# Positrons on tungsten: response of Mott scattering to charge, target and energy

**Question.** Unpolarised positrons of kinetic energy 500 keV scatter from W ($Z$ = 74) through $\theta=\pi/2$. How does $R$, the cross section divided by Rutherford's, respond to each change?

- (a) Electrons replace the positrons.
- (b) Si ($Z$ = 14) replaces W.
- (c) The energy falls to 100 keV.
- (d) The energy rises to 2000 keV.

## Premises

Take the one-particle Dirac equation with a fixed, unscreened point nucleus and no radiation. The potential energy is $-a\hbar c/r$, with $a=Z\alpha$ for electrons, $a=-Z\alpha$ for positrons and $|a|<1$. The speed is $\beta c$, $\gamma=(1-\beta^2)^{-1/2}$, $k=\gamma\beta mc/\hbar$ and $\nu=a/\beta$.

Set $\kappa=-l-1$ for $j=l+\tfrac12$, $\kappa=l$ for $j=l-\tfrac12$, and $s=\sqrt{\kappa^2-a^2}$. Far out, the regular solution's upper component goes as $r^{-1}\sin(kr+\nu\ln 2kr-l\pi/2+\delta_\kappa)$, with the Dirac–Coulomb phases

$$S_\kappa=e^{2i\delta_\kappa}=\frac{\kappa-i\nu/\gamma}{s-i\nu}\,\frac{\Gamma(s+1-i\nu)}{\Gamma(s+1+i\nu)}\,e^{i\pi(l-s)}.\tag{1}$$

For $\theta>0$, with $P_l^1=\sin\theta\,P_l'(\cos\theta)$, Mott's amplitudes are the Abel sums

$$f=\frac1{2ik}\sum_{l\ge0}\left[(l+1)S_{-l-1}+lS_l\right]P_l,\qquad g=\frac1{2ik}\sum_{l\ge1}\left[S_l-S_{-l-1}\right]P_l^1.\tag{2}$$

With $x=\sin(\theta/2)$ and $y=\cos(\theta/2)$,

$$\frac{d\sigma}{d\Omega}=|f|^2+|g|^2=R\left(\frac{\nu}{2kx^2}\right)^2.$$

## Reasoning

At $s=|\kappa|$, (1) reduces to $e^{2i\sigma_l}(\kappa-i\nu/\gamma)/(\kappa-i\nu)$, where $\sigma_l=\arg\Gamma(l+1-i\nu)$. The shift $s-|\kappa|\approx-a^2/2|\kappa|$ enters the phase at second order through $e^{-i\pi s}$. At fixed $\beta$, with $\epsilon=1-1/\gamma$,

$$\delta_\kappa-\sigma_l=\frac{\nu\epsilon}{2\kappa}+\frac{\pi a^2}{4|\kappa|}+O(a^3).$$

The first term flips with the charge; the second is positive for both charges.

The $\sigma_l$ alone give Rutherford's amplitude, $\nu/2kx^2$ times a phase factor $1+O(a)$. In $f$ the $\epsilon$ terms cancel except at $l=0$. The sums

$$\sum_{l\ge0}P_l=\frac1{2x},\qquad\sum_{l\ge1}\frac{(2l+1)P_l^1}{l(l+1)}=\frac yx,\qquad\sum_{l\ge1}\frac{P_l^1}{l(l+1)}=\frac{1-x}{y}$$

then give, through order $a^2$,

$$k\,\mathrm{Re}f=\frac{\nu(1-\epsilon x^2)}{2x^2}+\frac{\pi a^2(1-x)}{4x},\qquad k\,\mathrm{Re}\,g=\frac{\nu\epsilon y}{2x}+\frac{\pi a^2(1-x)}{4y}.$$

The imaginary parts are $O(a^2)$. Squaring gives $R=R_1+O(a^2)$, with

$$R_1=1-\beta^2x^2+\pi a\beta\,x(1-x).\tag{3}$$

At $\theta=\pi/2$, $x^2=\tfrac12$ and $x(1-x)=(\sqrt2-1)/2$. Predictions:

- (a) The interference term turns from negative to positive: $R$ rises by about $\pi Z\alpha\beta(\sqrt2-1)$.
- (b) The negative interference term shrinks in proportion to $Z$: $R$ rises.
- (c), (d) For $a<0$ both $\beta$-dependent terms lower $R_1$: slowing raises $R$, accelerating lowers it.

## Calculation

Insert (1) in (2) and sum with a smooth cutoff in $l$. The reference case has $a$ = −0.540, $\beta$ = 0.863, $R$ = 0.536 and $d\sigma/d\Omega$ = 1.07 × 10⁻²² cm²/sr. The last column includes the Rutherford factor, proportional to $Z^2/\gamma^2\beta^4$.

| Change | $\Delta R$ from (3) | $\Delta R$ from (2) | New $R$ | Cross section / reference |
|---|---|---|---|---|
| (a) electrons | 0.606 | 1.146 | 1.681 | 3.14 |
| (b) Si | 0.246 | 0.047 | 0.582 | 0.0389 |
| (c) 100 keV | 0.333 | 0.298 | 0.834 | 26.2 |
| (d) 2000 keV | -0.148 | -0.153 | 0.382 | 0.0698 |

Equation (3) predicts all four signs, but underestimates (a) and overestimates (b). The remainder $R-R_1$ accounts for both: it is 0.211 for positrons on W, grows to 0.750 for electrons on W, and drops to 0.012 for positrons on Si.

On Si, where $|a|$ = 0.102, reversing the charge raises $R$ by 0.118; the estimate from (3), 0.115, agrees within a tenth of that change.

The ratio $R$ is plotted against the coupling $a$ at 500 keV and $\theta=\pi/2$, with the straight line $R_1$ from (3) and points from the full sum (2) for both charges on Si and W. The Si points lie close to the line, on either side of the $a\to0$ limit $1-\beta^2/2$ = 0.628. Both W points lie well above the line, so the remainder offsets much of the negative interference term for positrons and adds to the positive one for electrons.

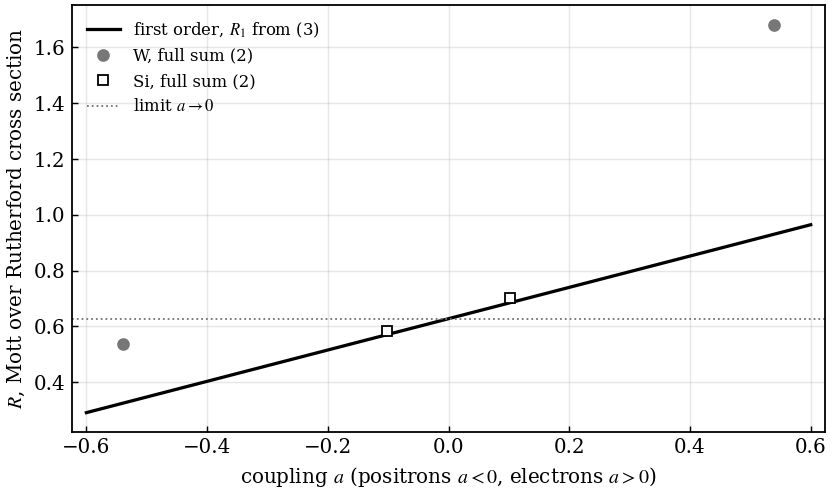

